## Question

I have a transistor model with an n-type gallium oxide channel layer on an insulating base. The gate sits in a recess, over a gate oxide whose negative fixed charge raises the flat-band voltage to 2 V. How thin must the layer left under the gate be to make the transistor normally off, and how much does an etch error shift the threshold?

## Answer

The remaining thickness $a$ must be below

$$a_c=\sqrt{\left(\frac{\varepsilon_s}{C_{ox}}\right)^2+\frac{2\varepsilon_sV_{FB}}{qN}}-\frac{\varepsilon_s}{C_{ox}},\qquad V_{FB}>0 .$$

The six problems below derive this and apply it.

**Premises and conventions.**

- The layer has uniform, fully ionized donor density $N$ and permittivity $\varepsilon_s$. Its depleted part holds no mobile charge, and the rest is neutral.
- The base and its interface with the layer carry no charge, and the field in the base is zero.
- The gate oxide has permittivity $\varepsilon_{ox}$, thickness $t_{ox}$ and capacitance per area $C_{ox}=\varepsilon_{ox}/t_{ox}$. Its fixed charge does not change with bias or recess depth.
- The source is grounded, the drain voltage tends to zero, and edge effects at the ends of the gate and recess are neglected, so the problem is treated as one-dimensional. Depth $x$ runs from the oxide–semiconductor interface into the layer, and fields are positive along $+x$.
- $q>0$ is the elementary charge. "Off" means that no neutral channel remains under the gate, and "normally off" means a threshold voltage $V_T>0$.

### Problem 1: What does the fixed charge do to the flat-band voltage?

Negative charge of sheet density $-qn_f$ lies at the oxide–semiconductor interface. Without it the flat-band voltage would be $V_0$. Find $V_{FB}$.

**Solution.** At flat band the field in the semiconductor is zero. Gauss's law across the interface gives

$$0-\varepsilon_{ox}E_{ox}=-qn_f\quad\Rightarrow\quad E_{ox}=\frac{qn_f}{\varepsilon_{ox}} .$$

This field points from the gate to the semiconductor, so the gate must be more positive by $E_{ox}t_{ox}$:

$$V_{FB}=V_0+\frac{qn_f}{C_{ox}} .$$

Negative fixed charge therefore raises $V_{FB}$. The thickness $a$ does not enter, so $V_{FB}$ stays constant as the recess is deepened.

### Problem 2: Which gate voltage depletes the layer to a depth $w$?

Take $V_G\le V_{FB}$ and $w\le a$.

**Solution.** Let the potential $\psi$ be zero in the neutral part. Poisson's equation and the conditions at the depletion edge are

$$\psi''=-\frac{qN}{\varepsilon_s},\qquad \psi(w)=\psi'(w)=0 ,$$

with the solution

$$\psi(x)=-\frac{qN}{2\varepsilon_s}(w-x)^2,\qquad \psi(0)=-\frac{qNw^2}{2\varepsilon_s}.$$

The field at the semiconductor surface is $-\psi'(0)=-qNw/\varepsilon_s$. Gauss's law at the interface now gives

$$\varepsilon_{ox}E_{ox}=qn_f-qNw ,$$

so the voltage across the oxide is $(qn_f-qNw)/C_{ox}$. Adding $V_0$, the oxide voltage and $\psi(0)$ gives

$$V_G=V_{FB}-\frac{qNw}{C_{ox}}-\frac{qNw^2}{2\varepsilon_s}.$$

### Problem 3: What is the threshold voltage of a layer of thickness $a$?

**Solution.** The neutral channel has thickness $a-w$. It vanishes when the depletion edge reaches the base, at $w=a$:

$$V_T(a)=V_{FB}-\frac{qNa}{C_{ox}}-\frac{qNa^2}{2\varepsilon_s}.$$

In Problem 2, $V_G$ falls steadily as $w$ grows. A neutral channel with $w<a$ therefore requires $V_G>V_T$, and at $V_G\le V_T$ none is left.

### Problem 4: Below which thickness is the transistor normally off?

**Solution.** Set $V_T(a_c)=0$, multiply by $-2\varepsilon_s/(qN)$ and write $\lambda=\varepsilon_s/C_{ox}$:

$$a_c^2+2\lambda a_c-\frac{2\varepsilon_sV_{FB}}{qN}=0 .$$

For $V_{FB}>0$ the product of the two roots is negative, so exactly one root is positive:

$$a_c=\sqrt{\lambda^2+\frac{2\varepsilon_sV_{FB}}{qN}}-\lambda .$$

Since $V_T$ falls as $a$ grows, $V_T>0$ holds for $0<a<a_c$.

For $V_{FB}\le0$ there is no such thickness. At $V_G=0\ge V_{FB}$ the gate does not deplete the layer at all, so a neutral channel remains however thin the layer is. A positive flat-band voltage is a necessary condition.

### Problem 5: How sensitive is the threshold to the etch?

**Solution.** Differentiate $V_T$ with respect to the remaining thickness:

$$\frac{dV_T}{da}=-qN\left(\frac{a}{\varepsilon_s}+\frac1{C_{ox}}\right).$$

If the layer was $a_i$ thick before the etch, the etch depth is $d=a_i-a$. Hence $dV_T/dd=-dV_T/da>0$: a deeper etch raises the threshold.

At the critical thickness, $a_c+\lambda$ equals the square root in Problem 4, so

$$\left.\frac{dV_T}{da}\right|_{a_c}=-\frac{qN}{\varepsilon_s}\sqrt{\lambda^2+\frac{2\varepsilon_sV_{FB}}{qN}} .$$

For a finite thickness error $\delta$, the quadratic $V_T(a)$ gives

$$V_T(a+\delta)-V_T(a)=-qN\left(\frac{a}{\varepsilon_s}+\frac1{C_{ox}}\right)\delta-\frac{qN\delta^2}{2\varepsilon_s}.$$

### Problem 6: Apply this to the recess with $V_{FB}$ = 2 V

The following parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| Relative permittivity of the channel layer | 10 |
| Relative permittivity of the gate oxide | 9 |
| Gate oxide thickness $t_{ox}$ | 20 nm |
| Donor density $N$ | 10¹⁷ cm⁻³ |
| Layer thickness before the etch $a_i$ | 200 nm |
| Flat-band voltage without fixed charge $V_0$ | 0.5 V |

Find (a) the fixed charge density, (b) the critical thickness and minimum etch depth, (c) the sensitivity there, and (d) a nominal thickness that guarantees $V_T\ge V_m$ with $V_m$ = 0.5 V when the remaining thickness can be off by up to $\delta$ = 5 nm either way.

**Solution.**

**(a)** Problem 1 gives $n_f=C_{ox}(V_{FB}-V_0)/q$, which is 3.73 × 10¹² cm⁻² of negative elementary charges.

**(b)** The length $\lambda$ is 22.2 nm, and the critical thickness is

$a_c$ = **128 nm**.

The etch must therefore be deeper than $a_i-a_c$ = 71.9 nm. Without an etch the threshold would be −2.42 V, which is normally on. Without the fixed charge, $V_0$ replaces $V_{FB}$ and the critical thickness drops to 55.4 nm. The fixed charge thus permits a thicker layer under the gate.

With the fixed charge, the threshold $V_T(a)$ lies 1.50 V higher than without it at every remaining thickness, so it crosses zero at a larger $a_c$. Both curves are plotted for $N$ = 10¹⁷ cm⁻³, $t_{ox}$ = 20 nm and the permittivities in the table; the transistor is normally off where its curve lies above zero. Both curves also steepen as the remaining layer gets thicker.

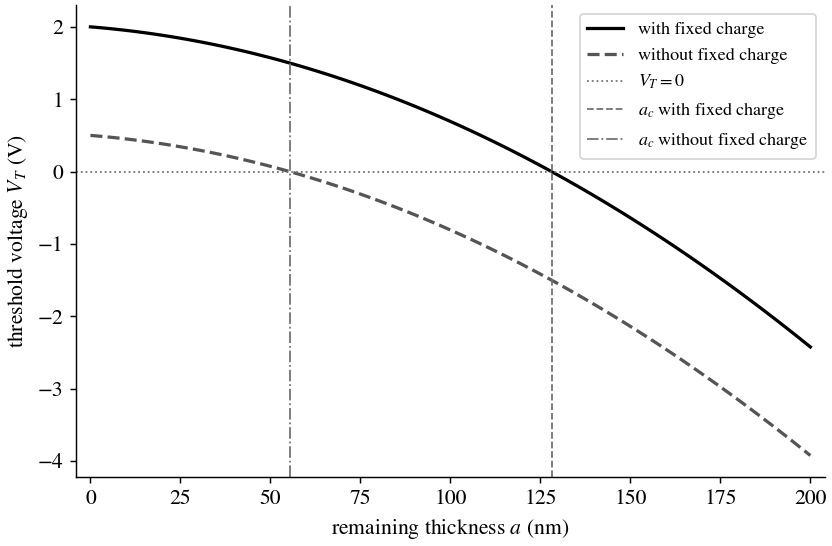

**(c)** At $a_c$ the slope is

$dV_T/da$ = **−27.2 mV/nm**.

A layer left 5 nm thicker than $a_c$ has, by the finite-error formula, a threshold of −138 mV, so it is normally on.

**(d)** The condition $V_T(a)\ge V_m$ has the form of Problem 4 with $V_{FB}$ replaced by $V_{FB}-V_m$. The largest permitted thickness is

$$a_m=\sqrt{\lambda^2+\frac{2\varepsilon_s(V_{FB}-V_m)}{qN}}-\lambda ,$$

or 108 nm. The unfavourable error is a layer that is too thick, so the nominal thickness must be at most $a_m-\delta$:

$a_{nom}$ = **103 nm**, reached with an etch depth of 96.6 nm.

Its nominal threshold is 0.616 V. An error of 5 nm towards a thicker layer brings the threshold down to the required 0.5 V, and an error towards a thinner layer raises it.